# Width of the Schottky region in a Brouwer diagram: a lost factor of 256

The Schottky region of an oxide MO is the range of oxygen pressure in which metal and oxygen vacancies balance each other's charge. The calculation of its width in section 2 is **wrong**: it counts defects in place of charges. The later sections detect the fault, locate it, mend it and give its size for a model of BaO.

## 1. Premises and conventions

- The oxide is undoped and at a uniform temperature $T$. It remains a single solid phase, in equilibrium with ideal O$_2$ gas, over the whole pressure range considered.
- The model has four defects: doubly charged metal vacancies, doubly charged oxygen vacancies, electrons and holes. Their numbers per volume are $[V_{\mathrm M}]$, $[V_{\mathrm O}]$, $n$ and $p$.
- The defects are dilute and do not interact, and the carriers are nondegenerate, so the law of mass action holds for concentrations.
- The bulk is uniform and free of electric field.
- In Kröger–Vink notation a prime is one negative effective charge, a dot one positive, and a cross none. The elementary charge is $e$.
- $P$ is the oxygen pressure divided by a fixed standard pressure.

Three equilibria define the constants. Schottky pair formation:

$$\text{nil}\rightleftharpoons V_{\mathrm M}''+V_{\mathrm O}^{\bullet\bullet},\qquad K_s=[V_{\mathrm M}][V_{\mathrm O}].\tag{1}$$

Electron–hole pair formation:

$$\text{nil}\rightleftharpoons e'+h^{\bullet},\qquad K_i=np.\tag{2}$$

Reduction:

$$\mathrm O_{\mathrm O}^{\times}\rightleftharpoons V_{\mathrm O}^{\bullet\bullet}+2e'+\tfrac12\mathrm O_2,\qquad K_R=[V_{\mathrm O}]\,n^2P^{1/2}.\tag{3}$$

Oxidation needs no further constant. Eliminating $[V_{\mathrm O}]$ and $n$ from (3) with (1) and (2) gives

$$[V_{\mathrm M}]\,p^2=\frac{K_sK_i^2}{K_R}\,P^{1/2}.\tag{4}$$

At the stoichiometric point $[V_{\mathrm O}]=[V_{\mathrm M}]=K_s^{1/2}$ and $n=p=K_i^{1/2}$. By (3) it lies at

$$P_0=\frac{K_R^2}{K_sK_i^2}.\tag{5}$$

**Brouwer's construction.** In each region keep one term on each side of the balance equation. Every concentration is then a power of $P$, a straight line on logarithmic axes. An edge is the pressure at which the lines of neighbouring regions meet. The width of the Schottky region is the ratio $W=P_{\text{high}}/P_{\text{low}}$ of its edges. The case treated is $4K_s\gg K_i$.

## 2. The wrong attempt

Equations labelled W belong to the faulty argument, and a superscript w marks its results.

Set the positive defects equal to the negative ones:

$$[V_{\mathrm O}]+p=[V_{\mathrm M}]+n.\tag{W1}$$

**Middle region.** Keep the vacancies. Then $[V_{\mathrm O}]=[V_{\mathrm M}]=K_s^{1/2}$, a plateau independent of $P$.

**Reducing side.** Keep $n=[V_{\mathrm O}]$. Equation (3) gives

$$n=[V_{\mathrm O}]=K_R^{1/3}P^{-1/6}.\tag{W2}$$

**Oxidising side.** Keep $p=[V_{\mathrm M}]$. Equation (4) gives

$$p=[V_{\mathrm M}]=\left(\frac{K_sK_i^2}{K_R}\right)^{1/3}P^{1/6}.\tag{W3}$$

**Edges.** The vacancy lines (W2) and (W3) reach the plateau at

$$P_{\text{low}}^{\mathrm w}=\frac{K_R^2}{K_s^3},\qquad P_{\text{high}}^{\mathrm w}=\frac{K_R^2K_s}{K_i^4}.\tag{W4}$$

Division gives

$$W^{\mathrm w}=\left(\frac{K_s}{K_i}\right)^4\qquad\textbf{(wrong).}\tag{W5}$$

## 3. The symptom

Three quick checks fail to expose (W5). It is dimensionless, it is free of $K_R$, and the geometric mean of its edges is $P_0$. The mended result will share all three properties.

**Count the electrons.** Start from the stoichiometric crystal and remove oxygen.

- Reaction (1) changes neither $[V_{\mathrm O}]-[V_{\mathrm M}]$ nor $n-p$. The same holds for reaction (2).
- Each step of reaction (3) adds one oxygen vacancy and two electrons.

Every state reached through these reactions therefore obeys

$$n-p=2\left([V_{\mathrm O}]-[V_{\mathrm M}]\right).\tag{6}$$

Line (W2) has one electron per vacancy. Half of the electrons released by reduction have disappeared. On the oxidising side, (W3) loses half of the holes.

**Add up the charge.** The charge density is

$$\rho=e\left(2[V_{\mathrm O}]+p-2[V_{\mathrm M}]-n\right).$$

Substituting (W1) leaves

$$\rho^{\mathrm w}=e\,(n-p).\tag{7}$$

The attempt's crystal is positively charged below $P_0$ and negatively charged above it.

Take a slab of thickness $L$ and static dielectric constant $\varepsilon$, with both faces at zero potential and $z$ measured from the midplane. For uniform $\rho$, Poisson's equation gives $\phi=\rho\,(L^2/4-z^2)/(2\varepsilon\varepsilon_0)$. The midplane potential is

$$\Delta\phi=\frac{\rho L^2}{8\varepsilon\varepsilon_0}.\tag{8}$$

With (7) this is nonzero at every pressure other than $P_0$, and it grows as $L^2$. That contradicts the premise of a field-free bulk.

## 4. The faulty line

The fault is (W1). Lines (W2) to (W5) follow correctly from it. Neutrality means $\rho=0$, so each concentration must be weighted by its charge number:

$$2[V_{\mathrm O}]+p=2[V_{\mathrm M}]+n.\tag{9}$$

This is the same statement as the count (6).

The middle region hides the slip, because $2[V_{\mathrm O}]=2[V_{\mathrm M}]$ and $[V_{\mathrm O}]=[V_{\mathrm M}]$ are one equation. The factors of two survive where a doubly charged vacancy is balanced by singly charged carriers, and that balance fixes both edges.

The square of $n$ in (3) does not replace the weight in (9). The exponent comes from the stoichiometry of one reaction, and the weight from the sum of charges. Both are needed.

## 5. The mended derivation

**Schottky region**, $2[V_{\mathrm O}]=2[V_{\mathrm M}]$. The plateau is $K_s^{1/2}$ as before. Equations (3) and (2) give

$$n=K_R^{1/2}K_s^{-1/4}P^{-1/4},\qquad p=K_iK_R^{-1/2}K_s^{1/4}P^{1/4}.\tag{10}$$

**Reducing region**, $n=2[V_{\mathrm O}]$. Equation (3) becomes $4[V_{\mathrm O}]^3=K_RP^{-1/2}$, so

$$[V_{\mathrm O}]=\left(\frac{K_R}{4}\right)^{1/3}P^{-1/6},\qquad n=(2K_R)^{1/3}P^{-1/6}.\tag{11}$$

**Oxidising region**, $p=2[V_{\mathrm M}]$. The left side of (4) becomes $4[V_{\mathrm M}]^3$, so

$$[V_{\mathrm M}]=\left(\frac{K_sK_i^2}{4K_R}\right)^{1/3}P^{1/6},\qquad p=\left(\frac{2K_sK_i^2}{K_R}\right)^{1/3}P^{1/6}.\tag{12}$$

The exponents of $P$ in (11) and (12) equal those in (W2) and (W3). A check of slopes cannot reveal the slip either.

**Edges.** Set the vacancy concentrations of (11) and (12) equal to $K_s^{1/2}$:

$$P_{\text{low}}=\frac{K_R^2}{16K_s^3},\qquad P_{\text{high}}=\frac{16K_R^2K_s}{K_i^4}.\tag{13}$$

The carrier lines meet at the same pressures: (10) gives $n=2K_s^{1/2}$ at the lower edge and $p=2K_s^{1/2}$ at the upper edge.

**Width.**

$$\boxed{\,W=\frac{P_{\text{high}}}{P_{\text{low}}}=\left(\frac{4K_s}{K_i}\right)^4\,}\tag{14}$$

Consequences:

- Both edges scale as $K_R^2$. The reduction constant slides the region along the $\log P$ axis and leaves its width unchanged.
- The edges lie at $P_0W^{-1/2}$ and $P_0W^{1/2}$, symmetrically about the stoichiometric point on that axis.
- At either edge the ratio of minority to majority carriers is $K_i/4K_s$. The premise $4K_s\gg K_i$ is what allows the minority carrier to be dropped there.
- The edges merge at $4K_s=K_i$. The attempt puts the merger at $K_s=K_i$.

**Where 256 comes from.** Across the region $n$ falls from $2K_s^{1/2}$ to $K_i/(2K_s^{1/2})$, that is, by the factor $4K_s/K_i$. Each edge contributes one factor of two. On the plateau $P\propto n^{-4}$, so each two becomes $2^4=16$, and

$$\frac{W}{W^{\mathrm w}}=16\times16=256.\tag{15}$$

## 6. Check with all four terms kept

Brouwer's edges are a convention. To compare them with edges set by a tolerance on the vacancy ratio, solve (9) without dropping terms. Define

$$u=\ln\frac{[V_{\mathrm O}]}{K_s^{1/2}},\qquad v=\ln\frac{n}{K_i^{1/2}},\qquad r=\left(\frac{4K_s}{K_i}\right)^{1/2}.$$

By (1) and (2), $[V_{\mathrm O}]-[V_{\mathrm M}]=2K_s^{1/2}\sinh u$ and $n-p=2K_i^{1/2}\sinh v$. Equations (9) and (3) become

$$\sinh v=r\sinh u,\qquad \ln\frac{P}{P_0}=-2u-4v.\tag{16}$$

Since $v$ rises with $u$, the pressure falls monotonically with $u$, and each pressure has one solution.

Now define the region by a tolerance $f>1$: the ratio $[V_{\mathrm O}]/[V_{\mathrm M}]=\exp(2u)$ must lie between $1/f$ and $f$. The ends are at $u=\pm\tfrac12\ln f$, where $\sinh u=\pm(f-1)/(2\sqrt f)$. From (16) the pressure ratio between them is

$$W_f=f^2\exp\left[8\,\operatorname{arsinh}\frac{r\,(f-1)}{2\sqrt f}\right].\tag{17}$$

For fixed $f$ and $r\to\infty$, use $\exp(\operatorname{arsinh}x)\sim2x$:

$$W_f\sim\frac{(f-1)^8}{f^2}\left(\frac{4K_s}{K_i}\right)^4.\tag{18}$$

- The tolerance sets a prefactor and leaves the dependence on $K_s/K_i$ intact.
- The prefactor is one when $(f-1)^4=f$, that is, at $f_*$ = 2.22. In this limit Brouwer's edges are the pressures at which one kind of vacancy outnumbers the other by $f_*$.
- The faulty balance (W1) gives (16) with $r/2$ in place of $r$. Since (18) scales as $r^8$, for $r\to\infty$ the attempt loses the same factor $2^8=256$ at any fixed tolerance $f$ on the vacancy ratio.

## 7. Size of the error in a model of BaO

Take emitter operating temperatures of 1000, 1100 and 1200 K.

**Compiled values** for rock-salt BaO:

- lattice constant $a$ = 5.54 Å at 300 K (Santana 2016);
- band gap $E_g$ = 4.4 eV, temperature not stated (Abedi 2022);
- static dielectric constant $\varepsilon$ = 34, temperature not stated (Crystal data cards).

**Assumed parameters.** The three compiled values are assumed to hold at the operating temperatures. The Gibbs energy of a Schottky pair is assumed to be $G_S$ = 3.5 eV, independent of temperature. Both bands are assumed parabolic, with a density-of-states mass $m^*$ = 1 $m_e$. The concentrations and widths below are those of this model.

The cubic cell holds four formula units, so each sublattice has $N=4/a^3$ = 2.35 × 10²² sites per cm³. With $k$ the Boltzmann constant,

$$K_s=N^2\exp\left(-\frac{G_S}{kT}\right),\qquad K_i=N_c^2\exp\left(-\frac{E_g}{kT}\right),\qquad N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

By (14), the width in decades of pressure is

$$\log_{10}W=8\log_{10}\frac{2N}{N_c}+\frac{4\,(E_g-G_S)}{kT\ln10}.\tag{19}$$

No value of $K_R$ is needed.

| $T$ (K) | $K_s^{1/2}$ (cm⁻³) | $K_i^{1/2}$ (cm⁻³) | $4K_s/K_i$ | $\log_{10}W$ | $\log_{10}W^{\mathrm w}$ (wrong) | Share of decades lost (%) |
|---|---|---|---|---|---|---|
| 1000 | 3.56 × 10¹³ | 1.25 × 10⁹ | 3.26 × 10⁹ | 38.1 | 35.6 | 6.3 |
| 1100 | 2.26 × 10¹⁴ | 1.47 × 10¹⁰ | 9.48 × 10⁸ | 35.9 | 33.5 | 6.7 |
| 1200 | 1.05 × 10¹⁵ | 1.16 × 10¹¹ | 3.31 × 10⁸ | 34.1 | 31.7 | 7.1 |

The premise $4K_s\gg K_i$ holds in every row. At the highest temperature the plateau vacancy fraction is 4.5 × 10⁻⁸ and the edge carrier density $2K_s^{1/2}$ is 1.0 × 10⁻⁵ of $N_c$, consistent with dilute defects and nondegenerate carriers.

**Width.** The attempt loses $\log_{10}256$ = 2.41 decades at each temperature. This loss contains no assumed parameter. Its share of the total grows with temperature because the model's region narrows.

**Edges.** At 1100 K the lower edge is at $P/P_0$ = 1.11 × 10⁻¹⁸, and the attempt puts it at 1.78 × 10⁻¹⁷. The upper edge is at 8.98 × 10¹⁷, and the attempt puts it at 5.61 × 10¹⁶. Each is moved inward by a factor of 16, or 1.20 decades.

The plot below shows both vacancy concentrations against pressure for the model at 1100 K, solved with all four terms kept, once from the charge balance (9) and once from the faulty balance (W1); the vertical lines are the mended edges (13). The two solutions share the plateau at 2.26 × 10¹⁴ cm⁻³ and have the same slopes far outside it. The attempt's curves leave the plateau 1.20 decades too early on each side, which narrows the region from 35.9 to 33.5 decades.

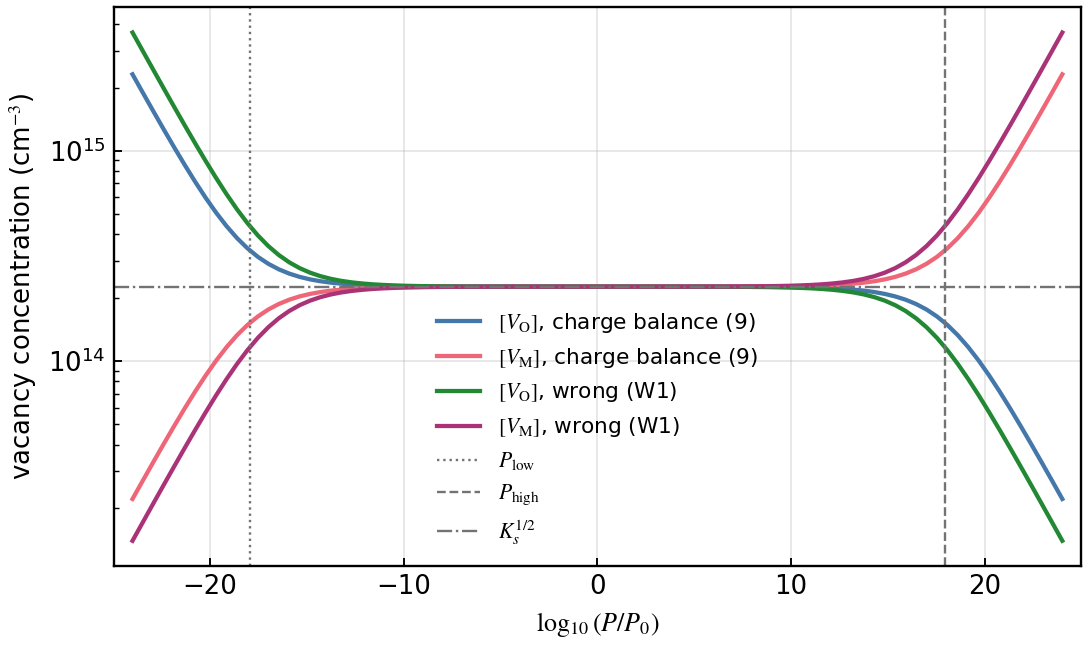

**Concentrations.** On the plateau the attempt's lines are correct. In the reducing region, comparison of (W2) with (11) shows that its electron density is too low by the factor $2^{1/3}$ = 1.26. Its oxygen vacancy concentration is too high by the factor $4^{1/3}$ = 1.59.

**Spurious charge.** At 1100 K take the pressure at which the attempt has $n-p=K_s^{1/2}$. For a slab 0.005 cm thick, (7) and (8) give $\Delta\phi$ = 37.6 V. This is 400 times the thermal voltage $kT/e$, in a crystal supposed to be free of field.

**Inferred defect energy.** Suppose that $W$ and $K_i$ are known and $K_s$ is sought. Equation (14) gives $K_s=K_iW^{1/4}/4$, whereas (W5) gives $K_iW^{1/4}$. The attempt overestimates $K_s$ fourfold and the plateau concentration twofold. It underestimates $G_S$ by $kT\ln4$, which is 0.131 eV at 1100 K: from the model's true width it returns 3.37 eV in place of 3.5 eV.